\section*{Inferring a B--Si collision potential from two asymptotes}

A binary-collision Monte Carlo code replaces each curved ion path by two straight asymptotes. It therefore needs the deflection angle and the point where the asymptotes cross. On this page both quantities are given for one collision, and the potential that produced them is inferred.

\subsection*{Readings and task}

A boron ion of mass $M_1=$ 11.009 amu and energy $E=$ 500 eV meets a free silicon atom at rest, of mass $M_2=$ 27.977 amu. The collision is elastic and the impact parameter is $p=$ 0.4 \AA. A trajectory calculation is taken to yield
\begin{itemize}
\item a laboratory deflection $\psi=$ 0.689 rad, with standard uncertainty $u_\psi=$ 0.002 rad;
\item a crossing point of the projectile's asymptotes at $x_1=$ 0.155 \AA\ before the point abreast of the target's initial site, with standard uncertainty $u_x=$ 0.001 \AA.
\end{itemize}
These values are made for the exercise and rounded as data are. Their errors are independent and include the rounding; $E$, $p$ and the masses carry no error. The assumed form of the potential is a truncated Coulomb repulsion,
\begin{equation}
V(r)=C\left(\frac1r-\frac1R\right)\ (r<R),\qquad V(r)=0\ (r\ge R),
\end{equation}
with $C>0$ and $R>p$. The task is to find $C$ and $R$ with their uncertainties.

\subsection*{Where the asymptotes cross}

This section holds for any repulsive $V(r)$ that does not increase with $r$, tends to zero and has a finite integral $\int V\,dr$ towards large $r$. Let $A=M_2/M_1$, let $v$ be the initial projectile speed, and let $E_c=AE/(1+A)$ be the energy of relative motion. Conservation of energy and angular momentum gives
\begin{equation}
\left(\frac{dr}{dt}\right)^2=v^2\left(1-\frac{V}{E_c}-\frac{p^2}{r^2}\right).
\end{equation}
The bracket vanishes at the turning point $r_0$. Let $T(r)$ be the time from $r_0$ to $r$. Adding and subtracting the force-free integrand $(1-p^2/r^2)^{-1/2}$ gives, for large $r$,
\begin{equation}
vT(r)\to\sqrt{r^2-p^2}-\tau,
\end{equation}
\begin{equation}
\tau=\sqrt{r_0^2-p^2}-\int_{r_0}^{\infty}\left[\left(1-\frac{V}{E_c}-\frac{p^2}{r^2}\right)^{-1/2}-\left(1-\frac{p^2}{r^2}\right)^{-1/2}\right]dr .
\end{equation}
The time integral $\tau$ is a length, because the time has been multiplied by $v$.

Place the target initially at the origin, let the projectile arrive along $y=p$ in the $+x$ direction, and set $t=0$ at the turning point. With $\theta$ the deflection in the centre-of-mass frame, the relative position (projectile minus target) has the asymptotes
\begin{equation}
\mathbf r_{\rm in}=(vt-\tau,\;p),\qquad
\mathbf r_{\rm out}=(vt+\tau)(\cos\theta,\sin\theta)+p(-\sin\theta,\cos\theta).
\end{equation}
The target rests at the origin before the collision, so the centre of mass is at $(vt-\tau,\,p)/(1+A)$ at all times. Adding $A\,\mathbf r_{\rm out}/(1+A)$ gives the outgoing projectile line. Its height equals $p$ when
\begin{equation}
(vt+\tau)\sin\theta=p(1-\cos\theta),\qquad\mbox{that is,}\qquad vt+\tau=p\tan\frac\theta2 .
\end{equation}
Inserting this in the $x$ coordinate, with $\tan(\theta/2)\cos\theta-\sin\theta=-\tan(\theta/2)$, gives $x=-x_1$ with
\begin{equation}
x_1=\frac{2\tau+(A-1)\,p\tan(\theta/2)}{1+A}.
\end{equation}
A positive $x_1$ lies upstream of the point $(0,p)$ abreast of the target's initial site.

\subsection*{From the readings to $\theta$ and $\tau$}

The outgoing projectile velocity is proportional to $(1+A\cos\theta,\;A\sin\theta)$. Hence $\sin(\theta-\psi)=\sin\psi/A$. Here $A=$ 2.541 exceeds 1, so $\theta-\psi$ is acute and
\begin{equation}
\theta=\psi+\arcsin\frac{\sin\psi}{A},\qquad
\tau=\frac{(1+A)x_1-(A-1)p\tan(\theta/2)}{2}.
\end{equation}
The readings give $\theta=$ 0.9419 rad and $\tau=$ 0.1175 \AA.

\subsection*{Closed forms for the truncated potential}

Write $b=C/E_c$, $\gamma=1+b/R$, $\delta=\theta/2$ and $\cos\eta=p/R$ with $0<\eta<\pi/2$. From the turning point to infinity the relative position vector sweeps the angle $\pi/2-\delta$, of which $\pi/2-\eta$ belongs to $r>R$. With $u=1/r$ the remainder is
\begin{equation}
\eta-\delta=\int_{1/R}^{1/r_0}\frac{p\,du}{\sqrt{\gamma-bu-p^2u^2}} .
\end{equation}
Completing the square gives an arccosine. Since the radicand at $u=1/R$ equals $\sin^2\eta$,
\begin{equation}
\cot(\eta-\delta)=\frac{\cos\eta+b/(2p)}{\sin\eta}
\quad\Rightarrow\quad
b=\frac{2p\sin\delta}{\sin(\eta-\delta)},\qquad
\gamma=\frac{\sin(\eta+\delta)}{\sin(\eta-\delta)} .
\end{equation}
Positive $b$ requires $\eta>\delta$.

For the time, the motion beyond $R$ is free, so $\tau=\sqrt{R^2-p^2}-vT(R)$. With $Y=\gamma r^2-br-p^2$,
\begin{equation}
vT(R)=\int_{r_0}^{R}\frac{r\,dr}{\sqrt Y}
=\left[\frac{\sqrt Y}{\gamma}+\frac{b}{2\gamma^{3/2}}\ln\left(2\sqrt{\gamma Y}+2\gamma r-b\right)\right]_{r_0}^{R}.
\end{equation}
At the lower limit $Y=0$ and $2\gamma r_0-b=\sqrt{b^2+4\gamma p^2}$. At the upper limit $Y=R^2-p^2$ and $2\gamma R-b=2R+b$. Because $(2R+b)^2-(b^2+4\gamma p^2)=4\gamma(R^2-p^2)$, the difference of logarithms is
\begin{equation}
L=\mathrm{arcosh}\,\frac{2R+b}{\sqrt{b^2+4\gamma p^2}}=\mathrm{arcosh}\,\frac{\cos\delta}{\cos\eta}.
\end{equation}
The last form follows on inserting $b$ and $\gamma$. With $P=\sin(\eta+\delta)$ and $Q=\sin(\eta-\delta)$ the time integral becomes
\begin{equation}
\frac{\tau}{p}=G(\eta,\delta)=\frac{\sin\delta}{P}\left[2\sin\eta-\sqrt{\frac QP}\,L\right].
\end{equation}

\subsection*{One solution}

Since $\delta$ is known, a single equation for $\eta$ remains. Using $\sinh L=\sqrt{PQ}/\cos\eta$ and $\rho=L/\sinh L$, differentiation gives
\begin{equation}
G_\eta=\frac{\partial G}{\partial\eta}=\frac{\sin\delta}{P^2\cos\eta}\,g,
\end{equation}
\begin{equation}
g=2\sin\delta\cos\eta-\cos\delta\sin\eta-\rho\,(2\sin\delta\cos\delta-\sin\eta\cos\eta).
\end{equation}
For $L>0$, $\tanh L<L<\sinh L$, so $\rho$ lies between $1/\cosh L=\cos\eta/\cos\delta$ and 1. At these two ends $g$ equals
\begin{equation}
-\frac{\sin\eta}{\cos\delta}(\cos^2\delta-\cos^2\eta)
\quad\mbox{and}\quad
-(\cos\delta-\cos\eta)(2\sin\delta+\sin\eta).
\end{equation}
Both are negative for $\eta>\delta$. As $g$ is linear in $\rho$, it is negative in between as well. Thus $G$ falls steadily from $\tan\delta$ at $\eta\to\delta$ to $-\infty$ at $\eta\to\pi/2$. Each $\tau<p\tan\delta$ therefore belongs to one pair $(C,R)$. The readings meet this condition, since $p\tan\delta=$ 0.2037 \AA.

Solving $G=\tau/p$ gives $\eta=$ 1.178 rad. Then $R=p/\cos\eta$ and $C=E_cb$ yield
\begin{center}
\begin{tabular}{lll}
Parameter & Value & Standard uncertainty (derived below)\\
\hline
$R$ & 1.046 \AA & 0.014 \AA\\
$C$ & 200.4 eV\,\AA & 1.1 eV\,\AA
\end{tabular}
\end{center}
As a check, numerical quadrature of the original angle and time integrals with these parameters returns $\theta=$ 0.9419 rad and $x_1=$ 0.1550 \AA.

The crossing distance $x_1$ is plotted against the cutoff radius $R$ for the given masses, energy and impact parameter, with $C$ adjusted at each $R$ to keep the deflection at $\psi=$ 0.689 rad. The curve falls steadily and meets the reading $x_1=$ 0.155 \AA\ only once, at $R=$ 1.046 \AA. Its slope there is small, so a slight change in $x_1$ shifts $R$ by a much larger amount.

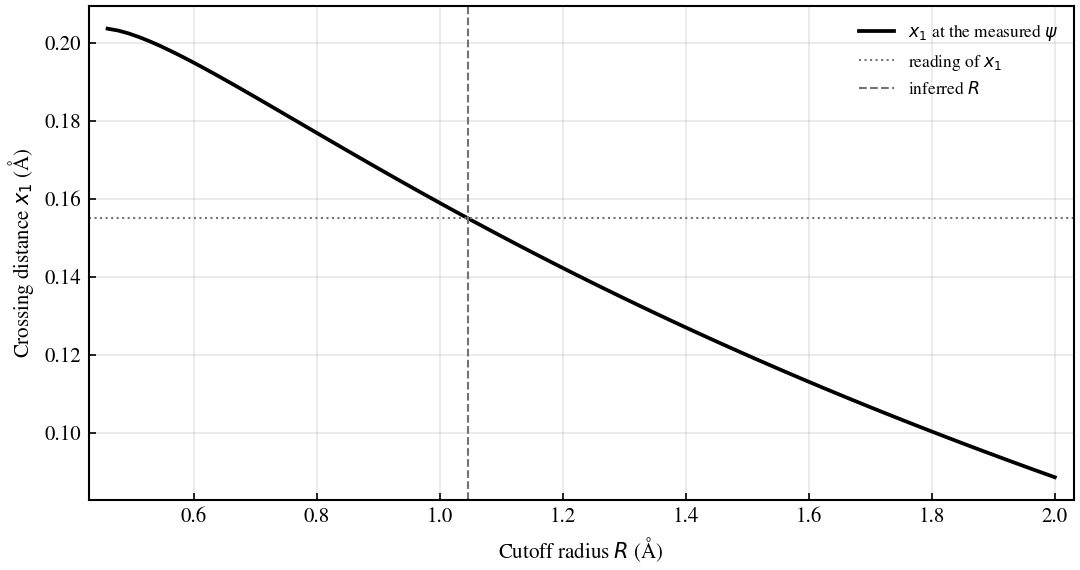

\subsection*{How data errors reach the parameters}

To first order in the errors, differentiate the relations used in the solution. The angle relation gives
\begin{equation}
\delta_\psi=\frac{d\delta}{d\psi}=\frac12\left[1+\frac{\cos\psi}{\sqrt{A^2-\sin^2\psi}}\right].
\end{equation}
Differentiating $pG(\eta,\delta)=\tau(x_1,\delta)$ gives
\begin{equation}
\eta_x=\frac{\partial\eta}{\partial x_1}=\frac{1+A}{2pG_\eta},\qquad
\eta_\delta=\frac{\partial\eta}{\partial\delta}=-\frac{1}{G_\eta}\left[G_\delta+\frac{A-1}{2\cos^2\delta}\right],
\end{equation}
where
\begin{equation}
G_\delta=\frac{2\sin^2\eta+\sin^2\delta}{P^2}-\frac{\sin\delta}{P}\sqrt{\frac QP}\,L\left[\cot\delta-\frac{\cot(\eta-\delta)}{2}-\frac{3\cot(\eta+\delta)}{2}\right].
\end{equation}
From $R=p/\cos\eta$ and $C=2E_cp\sin\delta/\sin(\eta-\delta)$ the four sensitivities are
\begin{equation}
R_x=R\tan\eta\;\eta_x,\qquad R_\psi=R\tan\eta\;\eta_\delta\,\delta_\psi,
\end{equation}
\begin{equation}
C_x=-C\cot(\eta-\delta)\,\eta_x,\qquad
C_\psi=C\left[\cot\delta+\cot(\eta-\delta)(1-\eta_\delta)\right]\delta_\psi .
\end{equation}
Independent data errors then give
\begin{equation}
u_R^2=R_x^2u_x^2+R_\psi^2u_\psi^2,\qquad
u_C^2=C_x^2u_x^2+C_\psi^2u_\psi^2,
\end{equation}
\begin{equation}
\mathrm{cov}(R,C)=R_xC_xu_x^2+R_\psi C_\psi u_\psi^2 .
\end{equation}
Here $R_x=$ −11.7: an error in $x_1$ enters $R$ magnified by the modulus of this number. The crossing point contributes 0.012 \AA\ to $u_R$ and the angle contributes 0.0072 \AA, so the crossing point is the larger source. The correlation coefficient of $R$ and $C$ is −0.77.

\subsection*{Carrying the covariance forward}

The two parameters share their data, so their errors must be combined with the covariance. For the potential at a radius $r<R$,
\begin{equation}
u_V^2=\left(\frac1r-\frac1R\right)^2u_C^2+\frac{C^2}{R^4}\,u_R^2
+2\left(\frac1r-\frac1R\right)\frac{C}{R^2}\,\mathrm{cov}(R,C).
\end{equation}
At $r=$ 0.7 \AA, which lies between the turning point $r_0=$ 0.553 \AA\ and $R$, the model gives $V=$ 94.7 eV with $u_V=$ 2.2 eV. Dropping the covariance would give 2.6 eV. The full value is smaller because $V$ rises with both $C$ and $R$, while their errors are negatively correlated.